\section*{The relativistic Thomas--Fermi atom with a point nucleus}

An electron gas filled locally up to a relativistic Fermi momentum has a density proportional to $r^{-3}$ at a point charge. The integral of this density diverges logarithmically, for every nuclear charge. The problems below derive the density, show that no self-consistent solution exists and that the energy has no lower bound, and remove the divergence with a nucleus of finite radius.

\paragraph{Conventions.} The electron mass is $m$, the reduced Compton length is $\lambda_C=\hbar/(mc)$, and $e^2/(4\pi\varepsilon_0)=\alpha\hbar c$. The potential energy $V(r)$ of an electron vanishes at infinity. The chemical potential $\mu$ excludes the rest energy $mc^2$. The atom is spherical, and each phase-space cell $(2\pi\hbar)^3$ holds two electrons. The energy consists of kinetic energy, nuclear attraction and classical electron repulsion.

\subsection*{Problem 1. The local density}

The kinetic energy of an electron of momentum $p$ is $T(p)=\sqrt{p^2c^2+m^2c^4}-mc^2$. Minimise
\begin{equation}
E[n]=\int t(n)\,d^3r+\int V_{\rm nuc}\,n\,d^3r+\frac{\alpha\hbar c}{2}\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'
\label{eq:functional}
\end{equation}
at fixed electron number, where $t(n)$ is the kinetic energy density of a uniform gas. Find $n$ as a function of $\mu-V$.

\paragraph{Solution.} Filling a sphere of radius $p_F$ in momentum space gives
\begin{equation}
n=\frac{2}{(2\pi\hbar)^3}\,\frac{4\pi p_F^3}{3}=\frac{p_F^3}{3\pi^2\hbar^3},\qquad
t=\frac{1}{\pi^2\hbar^3}\int_0^{p_F}p^2\,T(p)\,dp .
\label{eq:gas}
\end{equation}
Differentiating both with respect to $p_F$ gives $dt/dn=T(p_F)$. The variation of the two Coulomb terms gives $V=V_{\rm nuc}+V_e$, where $V_e$ is the repulsion energy of an electron in the field of the density. With $\mu$ as the multiplier for the electron number, the stationarity condition where $n>0$ is
\begin{equation}
T(p_F)+V=\mu .
\end{equation}
Adding $mc^2$ to $T(p_F)=\mu-V$ and squaring yields $p_F^2c^2=(\mu-V)^2+2mc^2(\mu-V)$. Therefore
\begin{equation}
n=\frac{\left[(\mu-V)^2+2mc^2(\mu-V)\right]^{3/2}}{3\pi^2\hbar^3c^3}\qquad(\mu>V),
\label{eq:density}
\end{equation}
and $n=0$ where $\mu\le V$. The density increases with $\mu-V$. Dropping the squared term gives the nonrelativistic density $[2m(\mu-V)]^{3/2}/(3\pi^2\hbar^3)$.

\subsection*{Problem 2. The density close to a bare point nucleus}

Insert $\mu-V=Z\alpha\hbar c/r$ into Eq.~(\ref{eq:density}). Find the length at which the two terms in the bracket are equal, and the number of electrons between a small radius $a$ and this length. Compare the limit $a\to0$ with the nonrelativistic result.

\paragraph{Solution.} The terms are equal when $\mu-V=2mc^2$, which occurs at
\begin{equation}
r_*=\frac{Z\alpha\lambda_C}{2}.
\end{equation}
Let $x=r/r_*$ and $\epsilon=(\mu-V)/(2mc^2)$. Then $p_F=2mc\sqrt{\epsilon(1+\epsilon)}$. Since $2/\lambda_C=Z\alpha/r_*$,
\begin{equation}
n=\frac{1}{3\pi^2}\left(\frac{Z\alpha}{r_*}\right)^3\left[\epsilon(1+\epsilon)\right]^{3/2}.
\label{eq:scaled}
\end{equation}
The bare nucleus has $\epsilon=1/x$, so that
\begin{equation}
n=\frac{1}{3\pi^2}\left(\frac{Z\alpha}{r}\right)^3\left(1+\frac{r}{r_*}\right)^{3/2}
\;\longrightarrow\;\frac{1}{3\pi^2}\left(\frac{Z\alpha}{r}\right)^3
\qquad(r\ll r_*).
\label{eq:cube}
\end{equation}
Multiplication by $4\pi r^2$ and integration give
\begin{equation}
N(a,r_*)=\kappa\int_{a/r_*}^{1}\frac{(1+x)^{3/2}}{x}\,dx,
\qquad \kappa=\frac{4}{3\pi}(Z\alpha)^3 .
\end{equation}
The substitution $w=\sqrt{1+x}$ turns the integrand into $2w^4/(w^2-1)=2w^2+2+2/(w^2-1)$. An antiderivative is therefore
\begin{equation}
G(x)=\frac23(1+x)^{3/2}+2\sqrt{1+x}+\ln\frac{\sqrt{1+x}-1}{\sqrt{1+x}+1}.
\label{eq:G}
\end{equation}
For small $x$ the argument of the logarithm tends to $x/4$, and $G(x)=\ln x+8/3-2\ln2+O(x)$. Hence
\begin{equation}
N(a,r_*)=\kappa\left[\ln\frac{r_*}{a}+G(1)-\frac83+2\ln2\right]+O\!\left(\frac{a}{r_*}\right),
\label{eq:log}
\end{equation}
which diverges as $a\to0$.

The nonrelativistic density keeps $\epsilon^{3/2}$ in place of $[\epsilon(1+\epsilon)]^{3/2}$. Its radial integrand is $\kappa x^{1/2}$, and the number of electrons inside $r_*$ is $2\kappa/3$. The divergence thus comes from the term $(\mu-V)^2$.

\subsection*{Problem 3. Screening does not repair the density}

The electrons screen the nucleus, and their potential might weaken the singularity. Show that for a point nucleus with $Z>0$ and any finite $\mu$ no density with finite electron number satisfies Eq.~(\ref{eq:density}) together with its own potential.

\paragraph{Solution.} Suppose such a density exists, with $\int n\,d^3r=N<\infty$. A spherical shell of radius $s$ acts at radius $r$ with the inverse of the larger of the two radii. Therefore
\begin{equation}
r\,V_e(r)=\alpha\hbar c\int_0^\infty 4\pi s^2 n(s)\,\min\!\left(1,\frac{r}{s}\right)ds .
\label{eq:screen}
\end{equation}
The integrand tends to zero for every $s>0$ as $r\to0$, and it never exceeds $4\pi s^2n(s)$, whose integral is $N$. By dominated convergence $rV_e(r)\to0$. It follows that
\begin{equation}
r\,(\mu-V)=Z\alpha\hbar c+r\mu-rV_e\;\longrightarrow\;Z\alpha\hbar c .
\end{equation}
In Eq.~(\ref{eq:density}) multiplied by $r^3$, the term with $2mc^2$ contributes $2mc^2r\cdot r(\mu-V)\to0$ to the bracket. Thus
\begin{equation}
r^3n(r)\;\longrightarrow\;\frac{(Z\alpha)^3}{3\pi^2}.
\end{equation}
There is then a radius $b>0$ below which $r^3n$ exceeds half this limit. For $0<a<b$,
\begin{equation}
N\ge\int_a^b4\pi r^2n\,dr\ge\frac{\kappa}{2}\ln\frac{b}{a}.
\end{equation}
The right-hand side grows without bound as $a\to0$, which contradicts $N<\infty$. A finite electron number forces the potential back to the bare Coulomb form at the nucleus, and this form forces the number to be infinite.

\subsection*{Problem 4. The energy has no lower bound}

Let $Z\ge1$, $Z\alpha<1$ and $N\ge1$. Use the trial density
\begin{equation}
n_s(r)=\frac{1}{3\pi^2}\left(\frac{Z\alpha}{r}\right)^3\quad(s<r<2s),\qquad n_s=0\ \text{elsewhere},
\end{equation}
to show that the functional (\ref{eq:functional}) with a point nucleus has no minimum.

\paragraph{Solution.} Write $q=Z\alpha$. The Fermi momentum of the trial density is $\hbar q/r$. Because $T(p)\le pc$, Eq.~(\ref{eq:gas}) gives $t\le cp_F^4/(4\pi^2\hbar^3)=\hbar c\,q^4/(4\pi^2r^4)$. The kinetic energy and the attraction satisfy
\begin{equation}
E_{\rm kin}\le\frac{\hbar c\,q^4}{\pi}\int_s^{2s}\frac{dr}{r^2}=\frac{\hbar c\,q^4}{2\pi s},
\qquad
E_{\rm att}=-\frac{4\hbar c\,q^4}{3\pi}\int_s^{2s}\frac{dr}{r^2}=-\frac{2\hbar c\,q^4}{3\pi s}.
\end{equation}
The number of electrons per unit radius is $\kappa/r$. With radii measured in units of $s$, the repulsion is
\begin{equation}
E_{\rm rep}=\frac{\alpha\hbar c\,\kappa^2}{2s}\int_1^2\!\!\int_1^2\frac{dy\,dz}{yz\max(y,z)}
=\frac{\alpha\hbar c\,\kappa^2}{2s}(1-\ln2).
\end{equation}
The double integral equals $2\int_1^2y^{-2}\ln y\,dy=1-\ln2$. With $\kappa=4q^3/(3\pi)$ and $\alpha=q/Z$, the sum is
\begin{equation}
E[n_s]\le-\frac{\hbar c\,(Z\alpha)^4}{6\pi s}\left[1-\frac{16(1-\ln2)}{3\pi}\,\frac{(Z\alpha)^3}{Z}\right].
\label{eq:collapse}
\end{equation}
The coefficient $16(1-\ln2)/(3\pi)$ is 0.521, so the bracket is positive under the stated premises. The bound tends to $-\infty$ as $s\to0$.

The shell holds $\kappa\ln2<1$ electrons for every $s$. Spread the remaining $N-\kappa\ln2$ electrons uniformly over a distant shell $L<r<2L$ with $L>2s$. Their density scales as $L^{-3}$, and the bound $T\le pc$ limits their kinetic energy to a constant divided by $L$. Each Coulomb term that involves them is also at most a constant divided by $L$ in magnitude. As $L\to\infty$ their contribution vanishes, and Eq.~(\ref{eq:collapse}) remains. The energy of $N$ electrons therefore has no lower bound.

\subsection*{Problem 5. A nucleus of finite radius}

Replace the point by a uniformly charged ball of radius $R<r_*$. With $\mu-V=-V_{\rm nuc}$, find the number $N_*(R)$ of electrons inside $r_*$ and its form for small $R$. Show that it bounds the number in the screened model with $\mu\le0$, and that the energy now has a lower bound.

\paragraph{Solution.} Inside the ball the enclosed charge grows as $r^3$, so $dV_{\rm nuc}/dr=Z\alpha\hbar c\,r/R^3$. Integration from the surface value $-Z\alpha\hbar c/R$ gives
\begin{equation}
V_{\rm nuc}(r)=-\frac{Z\alpha\hbar c}{2R}\left(3-\frac{r^2}{R^2}\right)\qquad(r\le R).
\end{equation}
Set $\rho=R/r_*$, $u=r/R$ and $v=(3-u^2)/2$. Then $\epsilon=v/\rho$ inside the ball, and Eq.~(\ref{eq:scaled}) gives
\begin{equation}
N_*(R)=\kappa\left[G(1)-G(\rho)+J(\rho)\right],\qquad
J(\rho)=\int_0^1u^2v^3\left(1+\frac{\rho}{v}\right)^{3/2}du .
\label{eq:finite}
\end{equation}
Every term is finite for $R>0$. As $\rho\to0$,
\begin{equation}
J(0)=\frac18\int_0^1u^2(3-u^2)^3du=\frac18\left(9-\frac{27}{5}+\frac97-\frac19\right),
\end{equation}
which is 0.597. With the expansion of $G$,
\begin{equation}
N_*(R)=\kappa\left[\ln\frac{r_*}{R}+C\right]+O(\rho),\qquad
C=G(1)-\frac83+2\ln2+J(0),
\label{eq:cutoff}
\end{equation}
where $C$ is 2.27. The radius $R$ takes the place of the lower limit in the logarithm.

In the screened model $V_e\ge0$. For $\mu\le0$ this gives $\mu-V\le-V_{\rm nuc}$. Since $n$ increases with $\mu-V$, the screened density nowhere exceeds the bare one, and $N_*(R)$ is an upper bound for the screened number inside $r_*$.

For the energy, $t\ge0$, the repulsion is non-negative, and $V_{\rm nuc}\ge-3Z\alpha\hbar c/(2R)$. Hence
\begin{equation}
E[n]\ge-\frac{3Z\alpha\hbar c}{2R}\,N .
\end{equation}
The finite radius removes both the infinite electron number at the nucleus and the unbounded energy.

\subsection*{Problem 6. The tin atom}

Apply the results to tin, $Z=$ 50, with a nucleus modelled as a uniform ball of assumed radius $R_0=$ 6.0 fm. Find the number of electrons inside $r_*$, enclose the screened number between two bounds, and determine how the bare number changes as the nucleus shrinks. For the lower bound assume $0\le V_e-\mu\le U$ inside $r_*$, with an assumed $U=$ 40000 eV.

\paragraph{Solution.} The crossover length is $r_*=$ 70.4 fm, which exceeds $R_0$, and the coefficient of the logarithm is $\kappa=$ 0.0206. Equation~(\ref{eq:finite}) gives $N_*(R_0)=$ 0.0962 electrons inside $r_*$. The nonrelativistic density of a bare point nucleus gives $2\kappa/3=$ 0.0137 in the same volume.

Towards small $r$ the relativistic number of electrons per unit of $\ln r$, $4\pi r^3n$, levels off at $\kappa$ for a point nucleus, whereas it falls to zero for the ball of radius $R_0$, as does the nonrelativistic number for a point nucleus. The figure shows the three bare densities for $Z=$ 50 and $R_0=$ 6.0 fm against $r/r_*$ on a logarithmic axis, so that the area under a curve is a number of electrons. Outside $R_0$ the two relativistic curves coincide.

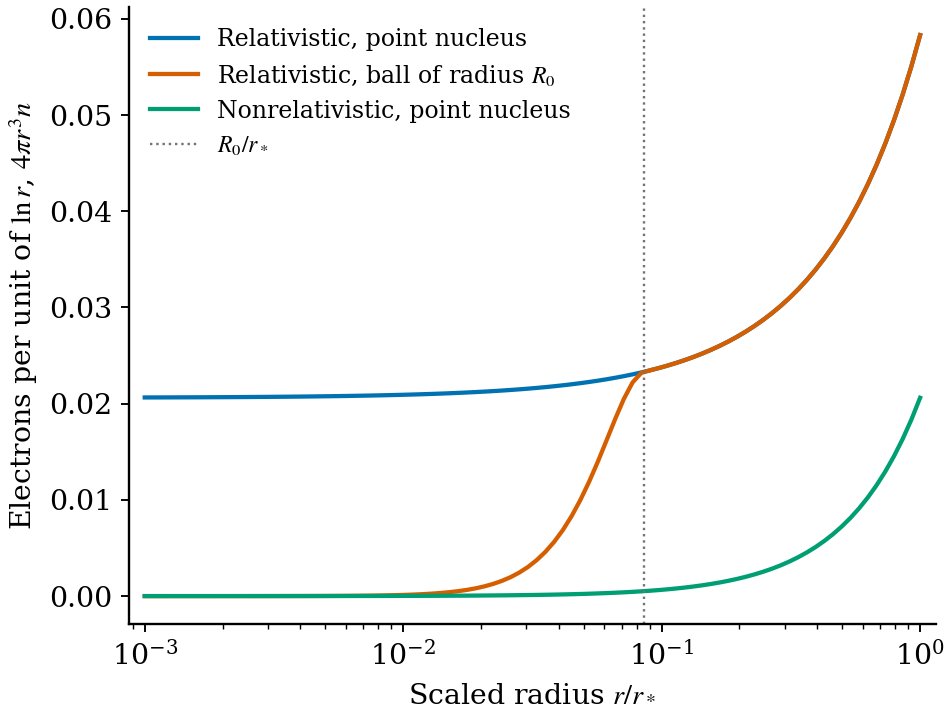

By Problem 5, the value $N_*(R_0)$ is the upper bound for the screened model. For the lower bound, the assumption on $U$ gives $(\mu-V)/(2mc^2)\ge\epsilon-\eta$ with $\eta=U/(2mc^2)$, where $\epsilon$ belongs to the bare finite nucleus. Equation~(\ref{eq:scaled}) then yields
\begin{equation}
N_{\rm low}=\kappa\int_0^1x^2\left[(\epsilon-\eta)(1+\epsilon-\eta)\right]^{3/2}dx .
\end{equation}
Its value is 0.0926. The screened number in this model lies between 0.0926 and 0.0962.

Shrinking the model nucleus at fixed $Z$ gives the following bare numbers.

\begin{center}
\begin{tabular}{lll}
\hline
Radius & Value (fm) & $N_*(R)$\\
\hline
$R_0$ & 6 & 0.09617\\
$R_0/10$ & 0.600 & 0.1449\\
$R_0/10^2$ & 0.0600 & 0.1925\\
\hline
\end{tabular}
\end{center}

By Eq.~(\ref{eq:cutoff}), the increase per factor of ten tends to $\kappa\ln10=$ 0.0475. It does not decrease towards zero, so the sequence has no finite limit.

The radius $R_1$ at which the bare number inside $r_*$ reaches one electron follows from Eq.~(\ref{eq:cutoff}) without its remainder:
\begin{equation}
R_1=r_*\,\exp\!\left(C-\frac1\kappa\right).
\end{equation}
For tin this gives $\log_{10}(R_1/R_0)=$ −19.0. At the assumed radius $R_0$ the bare model has a fraction of an electron inside $r_*$, while the point limit $R\to0$ gives an infinite bare number. For the screened atom, Problem 3 excludes any self-consistent density with a point nucleus and a finite number of electrons. The relativistic Thomas--Fermi model of tin therefore requires a nucleus of finite extent.